# Conformal blocks, the crossing sum rule and a bound on the gap

## Premises and conventions

I work in Euclidean space of dimension $d\ge 2$, with a field theory that satisfies four premises.

1. **Conformal invariance.** Correlation functions are covariant under $SO(d+1,1)$, and in $d=2$ also under parity. Local operators fall into multiplets, each made of a primary of dimension $\Delta$ and spin $\ell$ and of its derivatives, the descendants. The dimensions form a discrete set, and every operator other than the identity has $\Delta>0$.
2. **Reflection positivity.** States in radial quantisation have positive norm. Primaries other than the identity then obey the unitarity bounds $\Delta\ge (d-2)/2$ for $\ell=0$ and $\Delta\ge \ell+d-2$ for symmetric traceless tensors with $\ell\ge1$.
3. **Convergent operator product expansion.** The sum over intermediate states in a four-point function converges, and it may be differentiated term by term near the point $z=\bar z=1/2$ defined below.
4. **External field.** The field $\phi$ is a real scalar primary of dimension $D>0$, normalised by $\langle\phi(x)\phi(0)\rangle=|x|^{-2D}$.

With $x_{ij}=x_i-x_j$, premise 1 fixes the four-point function up to a function of two cross-ratios:

$$\langle\phi(x_1)\phi(x_2)\phi(x_3)\phi(x_4)\rangle=\frac{G(u,v)}{(x_{12}^2x_{34}^2)^D},\qquad u=\frac{x_{12}^2x_{34}^2}{x_{13}^2x_{24}^2},\quad v=\frac{x_{14}^2x_{23}^2}{x_{13}^2x_{24}^2}. \tag{1}$$

I write $u=z\bar z$ and $v=(1-z)(1-\bar z)$. If a conformal map sends $x_1$ to the origin, $x_3$ to a unit vector and $x_4$ to infinity, then $z=re^{i\theta}$ is the complex coordinate of $x_2$ in the plane containing the points. By analytic continuation I also treat $z$ and $\bar z$ as independent real variables between 0 and 1.

The primaries in the product of two scalars are symmetric traceless tensors. Exchanging $x_1$ and $x_2$ multiplies a spin-$\ell$ term by $(-1)^\ell$, so odd spins drop out of $\phi\times\phi$. Collecting each multiplet into one function, its conformal block, I have

$$G(u,v)=1+\sum_{\mathcal O}\lambda_{\mathcal O}^2\,g_{\Delta,\ell}(u,v). \tag{2}$$

The 1 comes from the identity, and the sum runs over the other primaries.

At small $r$ the primary itself gives the leading term of its block. Its dimension fixes the power of $r$ and its spin fixes the angular dependence, so the term is proportional to $r^\Delta Y_\ell(\theta)$. Here $Y_\ell$ is the Gegenbauer polynomial $C_\ell^{(d/2-1)}(\cos\theta)$ for $d>2$ and $\cos\ell\theta$ for $d=2$. I normalise the block so that $r^\Delta e^{i\ell\theta}$ has coefficient 1 in this term, which makes the term positive at $\theta=0$.

For $0<z=\bar z<1$ the four points can be mapped to a reflection-symmetric arrangement. The contribution of a multiplet is then the squared norm of the projection of the two-field state on that multiplet. Premise 2 therefore gives $\lambda_{\mathcal O}^2\ge0$.

## The Casimir equation

The quadratic Casimir operator of the conformal group has the same value on all states of a multiplet,

$$\kappa_{\Delta,\ell}=\Delta(\Delta-d)+\ell(\ell+d-2).$$

A block is the projection of the product $\phi(x_1)\phi(x_2)$ on one multiplet. It is therefore an eigenfunction of the Casimir operator built from the generators that act on points 1 and 2 together.

To find that operator I represent each point by a null vector $P_i$ in $\mathbb R^{d+1,1}$, with $P_{ij}\equiv P_i\cdot P_j=-x_{ij}^2/2$. The generators are $L_{AB}=P_A\partial_B-P_B\partial_A$, and the Casimir operator of the pair is

$$\mathcal C=-\tfrac12(L_1+L_2)_{AB}(L_1+L_2)^{AB}=\mathcal C_1+\mathcal C_2-L_{1,AB}L_2^{AB}.$$

On a function homogeneous of degree $-a$ in one null vector, the one-point operator $\mathcal C_i$ has the scalar value $a(a-d)$. The generators $L_1+L_2$ annihilate $P_{12}$ and $P_{34}$, so the prefactor in (1) passes through $\mathcal C$.

A differential operator in $u$ and $v$ is determined by its action on all powers $u^av^b$. With $n=a+b$, such a power factorises as

$$u^av^b=(P_{12}P_{34})^a f_1f_2,\qquad f_1=P_{14}^{\,b}P_{13}^{-n},\quad f_2=P_{23}^{\,b}P_{24}^{-n}.$$

Each $f_i$ has degree $-a$ in $P_i$, so $\mathcal C_1+\mathcal C_2$ contributes $2a(a-d)$. For the cross term I need the gradients $W_i=\partial\ln f_i/\partial P_i$:

$$W_1=\frac{bP_4}{P_{14}}-\frac{nP_3}{P_{13}},\qquad W_2=\frac{bP_3}{P_{23}}-\frac{nP_4}{P_{24}}.$$

Contracting the indices shows that $L_{1,AB}L_2^{AB}$ multiplies $f_1f_2$ by $2[P_{12}\,W_1\cdot W_2-(P_1\cdot W_2)(P_2\cdot W_1)]$. Since $P_3^2=P_4^2=0$, the two products are

$$P_{12}\,W_1\cdot W_2=b^2\frac uv+n^2u,\qquad (P_1\cdot W_2)(P_2\cdot W_1)=\frac{b^2}{v}-2bn+n^2v.$$

Adding the pieces, I obtain

$$\tfrac12\,\mathcal C\,u^av^b=\Big[a(a-d)+b^2\,\frac{1-u}{v}+n^2(v-u)-2bn\Big]u^av^b. \tag{3}$$

I now show that in the variables $z,\bar z$ this operator is

$$\mathcal D=\mathcal D_z+\mathcal D_{\bar z}+(d-2)\,\mu\,\big[(1-z)\partial_z-(1-\bar z)\partial_{\bar z}\big],$$

where

$$\mathcal D_x=x^2\partial_x(1-x)\partial_x,\qquad \mu=\frac{z\bar z}{z-\bar z}.$$

Differentiating twice gives

$$\mathcal D_x\,x^a(1-x)^b=\Big[-a-2nb+(1-x)n^2+\frac{b^2}{1-x}\Big]x^a(1-x)^b. \tag{4}$$

The operator $(1-z)\partial_z$ multiplies $u^av^b$ by $a/z-n$, so the mixed term of $\mathcal D$ contributes $-(d-2)a$. Using $2-z-\bar z=1+v-u$, I find that $\mathcal D$ multiplies $u^av^b$ by

$$-da-4nb+(1+v-u)\Big(n^2+\frac{b^2}{v}\Big).$$

This equals the bracket in (3), because $n^2+b^2-2nb=a^2$. The blocks therefore obey

$$\mathcal D\,g_{\Delta,\ell}=\tfrac12\kappa_{\Delta,\ell}\,g_{\Delta,\ell}. \tag{5}$$

Equation (5) and the leading term determine the block. To see this I split $\mathcal D$ into a part that raises the power of $r$ by one and a part that preserves it. The latter is

$$\tfrac12\big[r\partial_r(r\partial_r-d)-\partial_\theta^2-(d-2)\cot\theta\,\partial_\theta\big].$$

Descendants at level $N$ contribute terms $r^{\Delta+N}Y_j(\theta)$, on which this part has the value $\kappa_{\Delta+N,j}/2$. Each coefficient at level $N\ge1$ thus follows from those at level $N-1$ on division by $\kappa_{\Delta+N,j}-\kappa_{\Delta,\ell}$. That difference is linear in $\Delta$ with slope $2N$, so it is nonzero for generic $\Delta$. At the exceptional values allowed by premise 2 I define the block by continuity in $\Delta$, except for a scalar with $\Delta=(d-2)/2$ in $d>2$.

I leave such a scalar out of (2), because its coefficient vanishes. Its descendant $\partial^2\mathcal O$ has zero norm, so the Laplacian in $x_3$ must annihilate $\langle\phi(x_1)\phi(x_2)\mathcal O(x_3)\rangle\propto\lambda_{\mathcal O}\,(|x_{13}|\,|x_{23}|)^{-\Delta}$. At this $\Delta$ the Laplacian multiplies that function by $-\Delta^2x_{12}^2/(x_{13}^2x_{23}^2)$, which forces $\lambda_{\mathcal O}=0$.

## Blocks in two and four dimensions

I first solve the one-variable problem $\mathcal D_xk=h(h-1)k$ with $k=x^h\sum_{q\ge0}c_qx^q$, $c_0=1$ and $h>0$. Since $\mathcal D_xx^s=s(s-1)x^s-s^2x^{s+1}$, equating powers gives

$$c_{q+1}=\frac{(h+q)^2}{(q+1)(2h+q)}\,c_q.$$

This is the recursion of the Gauss hypergeometric series. With $\beta=2h$, the solution is

$$k_\beta(x)=x^{\beta/2}\,{}_2F_1\!\Big(\frac\beta2,\frac\beta2;\beta;x\Big),\qquad \mathcal D_xk_\beta=\frac\beta2\Big(\frac\beta2-1\Big)k_\beta, \tag{6}$$

and its limit at $\beta=0$ is $k_0=1$.

**Two dimensions.** The mixed term of $\mathcal D$ vanishes, so products of the functions (6) are eigenfunctions. For $h=(\Delta+\ell)/2$ and $\bar h=(\Delta-\ell)/2$ the eigenvalue is

$$h(h-1)+\bar h(\bar h-1)=\tfrac12\big[\Delta(\Delta-2)+\ell^2\big],$$

as (5) requires. A function of $u$ and $v$ is symmetric in $z$ and $\bar z$, so I take

$$g_{\Delta,\ell}=\frac{k_{\Delta+\ell}(z)\,k_{\Delta-\ell}(\bar z)+k_{\Delta-\ell}(z)\,k_{\Delta+\ell}(\bar z)}{1+\delta_{\ell0}}\qquad(d=2). \tag{7}$$

Its leading term is $2r^\Delta\cos\ell\theta$ for $\ell>0$ and $r^\Delta$ for $\ell=0$. It has the required form and normalisation, so (7) is the block.

**Four dimensions.** I put $g=\mu\psi$ and use $\partial_z\mu=-\mu^2/z^2$ and $\partial_{\bar z}\mu=\mu^2/\bar z^2$. The product rule in $\mathcal D_z(\mu\psi)$ produces the cross term $-2\mu^2(1-z)\partial_z\psi$. The mixed term of $\mathcal D$ produces $(d-2)\mu^2(1-z)\partial_z\psi$. At $d=4$ they cancel, and so do the corresponding terms in $\bar z$.

What remains is $\mu(\mathcal D_z+\mathcal D_{\bar z})\psi+\psi\,\mathcal D\mu$. In $\mathcal D\mu$ the terms cubic in $\mu$ cancel at $d=4$, leaving $2\mu^2(1/z-1/\bar z)=-2\mu$. Hence

$$\mathcal D(\mu\psi)=\mu\,(\mathcal D_z+\mathcal D_{\bar z}-2)\,\psi,$$

and the equation separates again. The weights $h$ and $\bar h-1$ give the eigenvalue

$$h(h-1)+(\bar h-1)(\bar h-2)-2=\tfrac12\big[\Delta(\Delta-4)+\ell(\ell+2)\big].$$

Because $\mu$ is antisymmetric in $z$ and $\bar z$, the function $\psi$ must be antisymmetric too:

$$g_{\Delta,\ell}=\frac{z\bar z}{z-\bar z}\big[k_{\Delta+\ell}(z)\,k_{\Delta-\ell-2}(\bar z)-k_{\Delta-\ell-2}(z)\,k_{\Delta+\ell}(\bar z)\big]\qquad(d=4). \tag{8}$$

The leading term is $r^\Delta\sin[(\ell+1)\theta]/\sin\theta=r^\Delta C_\ell^{(1)}(\cos\theta)$, in which $e^{i\ell\theta}$ has coefficient 1. So (8) is the block in four dimensions.

## The crossing sum rule

The four fields in (1) are identical, so the correlator is unchanged by $x_1\leftrightarrow x_3$. This exchange swaps $u$ and $v$ and replaces $x_{12}^2x_{34}^2$ by $x_{14}^2x_{23}^2$. The ratio of these two products is $u/v$, so

$$v^D\,G(u,v)=u^D\,G(v,u).$$

I insert (2) on both sides and move the identity terms to the right:

$$\sum_{\mathcal O}\lambda_{\mathcal O}^2\big[v^Dg_{\Delta,\ell}(u,v)-u^Dg_{\Delta,\ell}(v,u)\big]=u^D-v^D.$$

Division by the right side gives the sum rule,

$$\sum_{\mathcal O}\lambda_{\mathcal O}^2\,F_{\Delta,\ell}=1,\qquad F_{\Delta,\ell}=\frac{v^Dg_{\Delta,\ell}(u,v)-u^Dg_{\Delta,\ell}(v,u)}{u^D-v^D}. \tag{9}$$

The denominator has a simple zero at $u=v$, where the numerator also vanishes. Each $F_{\Delta,\ell}$ is therefore regular at $z=\bar z=1/2$. An empty sum cannot equal 1, so $\phi\times\phi$ contains at least one primary besides the identity. I call the lowest dimension among these primaries $\Delta_{\min}$.

## Excluding a spectrum

A trial spectrum is a set of pairs $(\Delta,\ell)$ that I allow in (9). Let $\Lambda$ be a linear functional formed from finitely many derivatives at $z=\bar z=1/2$, the value itself included. Suppose that

$$\Lambda[F_{\Delta,\ell}]\ge0\ \text{ for every allowed }(\Delta,\ell),\qquad \Lambda[1]<0. \tag{10}$$

By premise 3 I may apply $\Lambda$ to (9) term by term, which gives

$$\sum_{\mathcal O}\lambda_{\mathcal O}^2\,\Lambda[F_{\Delta,\ell}]=\Lambda[1].$$

The left side is nonnegative, because every $\lambda_{\mathcal O}^2$ is, and the right side is negative. No theory that satisfies the premises has its product $\phi\times\phi$ inside such a trial spectrum.

For a bound on the scalar gap I allow all even spins $\ell\ge2$ that obey the unitarity bound, together with all scalars of dimension $\Delta\ge\Delta_{\rm g}$. A functional obeying (10) then proves that $\phi\times\phi$ contains a scalar below $\Delta_{\rm g}$, other than the identity. The same functional excludes every larger gap, since raising $\Delta_{\rm g}$ shrinks the allowed set.

## An explicit functional in any dimension

### Restriction to a line

Condition (10) involves infinitely many spins. I reduce it to a one-parameter family by placing the four points on a line, so that $z=\bar z=x$, $u=x^2$ and $v=(1-x)^2$.

The conformal maps of the line form a subgroup $SL(2,\mathbb R)$. Each multiplet splits into orthogonal multiplets of this subgroup. The lowest weight $h$ of each is the dimension of a state in the original multiplet, so $h\ge\Delta$.

The Casimir operator of the subgroup is given by (3) with $d=1$. On the line, twice the bracket in (3) becomes

$$-2a-8nb+4(1-x)n^2+\frac{4b^2}{1-x},$$

which is the bracket in (4) with exponents $2a$ and $2b$. The Casimir operator is thus $\mathcal D_x$, its eigenvalue is $h(h-1)$, and the block that starts as $x^h$ is $k_{2h}(x)$. Its coefficient $w_h$ is again a squared norm up to a positive factor. Equations (2) and (9) become

$$G=1+\sum_hw_h\,k_{2h}(x),\qquad \sum_hw_hF_h=1,\qquad w_h\ge0,\quad h\ge\Delta_{\min}, \tag{11}$$

where $F_h$ is formed as in (9) with $k_{2h}$ as the block.

I change variable to $t=\ln[x/(1-x)]$, so that $\partial_t=x(1-x)\partial_x$. Crossing is now $t\to-t$, and $x=1/2$ is $t=0$. I write $k(t)$ for $k_{2h}(x)$. Dividing the numerator and denominator of $F_h$ by $(uv)^{D/2}$ gives

$$\sinh(Dt)\,F_h=\tfrac12\big[e^{-Dt}k(t)-e^{Dt}k(-t)\big]. \tag{12}$$

### The functional and its action

For a parameter $\varepsilon>0$, to be fixed below, I define

$$\Lambda[F]=\big[\partial_t^3-(D^2+\varepsilon)\partial_t\big]\big(\sinh(Dt)\,F\big)\Big|_{t=0}=D\,\big(3\,\partial_t^2F-\varepsilon F\big)\Big|_{t=0}.$$

It is negative on the constant function: $\Lambda[1]=-\varepsilon D$.

The right side of (12) is the odd part of $e^{-Dt}k(t)$, so at $t=0$ it has the same odd derivatives as that function. Moving the exponential to the left replaces $\partial_t$ by $\partial_t-D$, and therefore

$$\Lambda[F_h]=\big[\partial_t^3-3D\,\partial_t^2+2D^2\partial_t-\varepsilon(\partial_t-D)\big]k\,\Big|_{t=0}.$$

The Casimir equation removes the higher derivatives. With $c=h(h-1)$, equation (6) and its derivative read

$$\partial_t^2k=(1-x)(\partial_tk+ck),$$

$$\partial_t^3k=-x(1-x)(\partial_tk+ck)+(1-x)(\partial_t^2k+c\,\partial_tk).$$

Let $p=\partial_tk/k$ at $t=0$. At that point $\partial_t^2k/k=(p+c)/2$ and $\partial_t^3k/k=cp/2$, so

$$\frac{\Lambda[F_h]}{k_{2h}(1/2)}=\frac p2\,\big(c-3D+4D^2\big)-\frac32Dc-\varepsilon\,(p-D). \tag{13}$$

### Positivity

To bound $p$ from below I use the quadratic transformation of the hypergeometric function,

$$k_{2h}(x)=(4\rho)^h\,{}_2F_1\!\big(\tfrac12,h;h+\tfrac12;\rho^2\big),\qquad \rho=\frac{x}{(1+\sqrt{1-x})^2}.$$

For $h>0$ this is a sum of powers $\rho^{h+2q}$ with positive coefficients, so $k>0$ and $\partial\ln k/\partial\ln\rho\ge h$. Also $\partial_t\ln\rho=\sqrt{1-x}$, which is $1/\sqrt2$ at $t=0$. It follows that

$$p\ge\frac{h}{\sqrt2}. \tag{14}$$

I regroup (13) so that this inequality appears in one term:

$$\frac{\Lambda[F_h]}{k_{2h}(1/2)}=\frac p2\,\big[Q(h)-2\varepsilon\big]+\varepsilon D+\frac32D\,(h-1)\big(\sqrt2\,p-h\big), \tag{15}$$

$$Q(h)=h(h-1)-3\sqrt2\,D\,(h-1)+4D^2-3D.$$

The larger root of the quadratic $Q$ is

$$\Delta_*(D)=\frac12\Big[1+3\sqrt2\,D+\sqrt{1+(12-6\sqrt2)\,D+2D^2}\Big]. \tag{16}$$

It increases with $D$ and exceeds 1 for $D>0$. Above this root $Q$ is positive and increasing.

Now I take any trial gap $\Delta_{\rm g}>\Delta_*$ and set $\varepsilon=Q(\Delta_{\rm g})/2$, which is positive. For $h\ge\Delta_{\rm g}$ the first term of (15) is nonnegative because $Q(h)\ge Q(\Delta_{\rm g})$. The second term is positive. The third is nonnegative by (14) and $h>1$.

Thus $\Lambda[F_h]>0$ for all $h\ge\Delta_{\rm g}$, while $\Lambda[1]<0$. If $\Delta_{\min}$ exceeded $\Delta_*$, the choice $\Delta_{\rm g}=\Delta_{\min}$ would contradict (11). Under premises 1 to 4, in any $d\ge2$, I conclude that

$$\boxed{\Delta_{\min}\le\Delta_*(D).} \tag{17}$$

Primaries with even spin $\ell\ge2$ have $\Delta\ge d$ by premise 2. Whenever $\Delta_*(D)<d$, the operator required by (17) is therefore a scalar of dimension below $d$, that is, a relevant scalar.

## Illustration: O(3) and cubic models of Fe, Ni and EuO

I model the Curie points of Fe, Ni and EuO by a three-component magnetisation field $\phi_i$ in $d=3$. I assume that the critical point satisfies premises 1 to 4, with an assumed dimension $D$ = 0.52 for the field. Its symmetry is either $O(3)$ or the cubic subgroup of signed permutations of the components.

The cubic anisotropy that reduces the first symmetry to the second transforms as

$$K=\sum_i\phi_i^4-\tfrac35\Big(\sum_i\phi_i^2\Big)^2.$$

The Laplacian of this quartic polynomial with respect to the $\phi_i$ is $(12-\tfrac35\cdot20)\sum_i\phi_i^2=0$, so $K$ belongs to the rank-4 representation of $O(3)$. The product of two vectors contains ranks 0, 1 and 2. At the $O(3)$ point $K$ is therefore absent from $\phi_i\times\phi_j$ and its dimension does not enter (9). I keep both symmetries as possibilities.

For a unit vector $\mathbf e$, the component $\mathbf e\cdot\boldsymbol\phi$ satisfies premise 4 in either case. Its product with itself carries the tensor

$$e_ie_j=\tfrac13\delta_{ij}+\big(e_i^2-\tfrac13\big)\delta_{ij}+e_ie_j\,(1-\delta_{ij}),$$

with no sum over indices. The three terms belong to the cubic representations $A_1$, $E$ and $T_2$. The last term vanishes for $\mathbf e$ along $[100]$, and the middle one vanishes for $\mathbf e$ along $[111]$.

Solving $Q(3)=0$ for $D$ and taking the smaller root shows that $\Delta_*<3$ holds for $D$ below

$$D_c=\tfrac18\Big[3+6\sqrt2-\sqrt{(3+6\sqrt2)^2-96}\Big],$$

which is 0.687. The assumed $D$ lies in this range. For the trial gap $\Delta_{\rm g}=3$ the functional has $\varepsilon$ = 0.555 and $\Lambda[1]$ = −0.288, which excludes a spectrum without a relevant scalar. Equation (16) sharpens this to $\Delta_*$ = 2.521.

The bound $\Delta_*(D)$ of (16) rises almost linearly with $D$ and crosses the marginal dimension 3 at $D_c$ = 0.687; values of $\Delta_{\min}$ above the curve are excluded. The curve is the same in every $d\ge2$, but in $d=3$ premise 2 allows only $D\ge1/2$. The bound thus forces a relevant scalar in the window $1/2\le D<D_c$, which contains the assumed $D$ = 0.52.

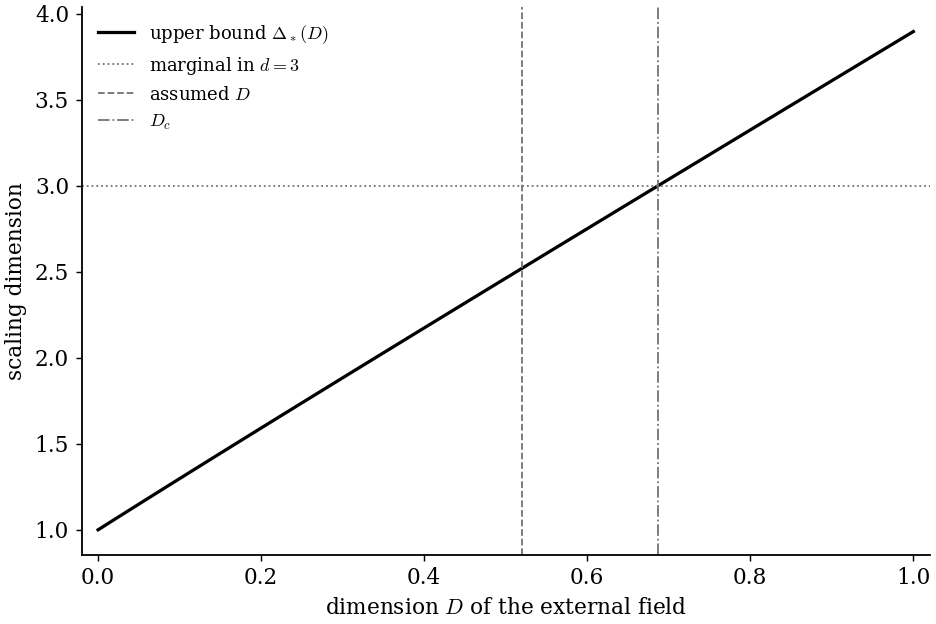

Let $\Delta_{A_1}$, $\Delta_E$ and $\Delta_{T_2}$ be the lowest scalar dimensions in the three representations, the identity excepted. Applying (17) along the two directions gives

$$\min(\Delta_{A_1},\Delta_E)\le\Delta_*,\qquad \min(\Delta_{A_1},\Delta_{T_2})\le\Delta_*.$$

At a cubic critical point, either a symmetric scalar lies at or below $\Delta_*$, or both kinds of quadratic anisotropy do. At the $O(3)$ point $E$ and $T_2$ join to form the rank-2 representation. The two inequalities then become a single $O(3)$ bound on the lower of the singlet and rank-2 dimensions.

Finally I perturb the model by the scalar that (17) requires along $[100]$, with a dimensionless coupling $\eta$ at the microscopic length. The perturbation is the integral over three-dimensional space of an operator of dimension $\Delta_{\min}$. When lengths are rescaled by a factor $s$, the linearised renormalisation flow takes $\eta$ to $\eta s^y$, with $y=3-\Delta_{\min}$. The bound gives $y\ge y_*=3-\Delta_*$, and $y_*$ = 0.479.

I define the crossover scale $s_\times$ as the factor at which this linearised coupling reaches 1. For $0<\eta<1$,

$$s_\times=\eta^{-1/y}\le\eta^{-1/y_*}.$$

I set $\eta=U/(k_BT_C)$, with an assumed perturbation energy $U$ = 1 meV and the compiled Curie temperatures $T_C$. The last two columns rest on the assumed $D$ and $U$ and are results of the model.

| Model of | Source of $T_C$ | $T_C$ (K) | $\eta$ | Upper bound on $s_\times$ |
|---|---|---|---|---|
| Fe | Arale Brännvall 2024 | 1043 | 0.0111 | 1.19 × 10⁴ |
| Ni | Pajda 2001 | 627.5 | 0.0185 | 4130 |
| EuO | arXiv:1003.2039 | 69.3 | 0.167 | 41.6 |

In each model the linearised coupling reaches 1 within the listed number of microscopic lengths, whether the critical point has $O(3)$ or cubic symmetry.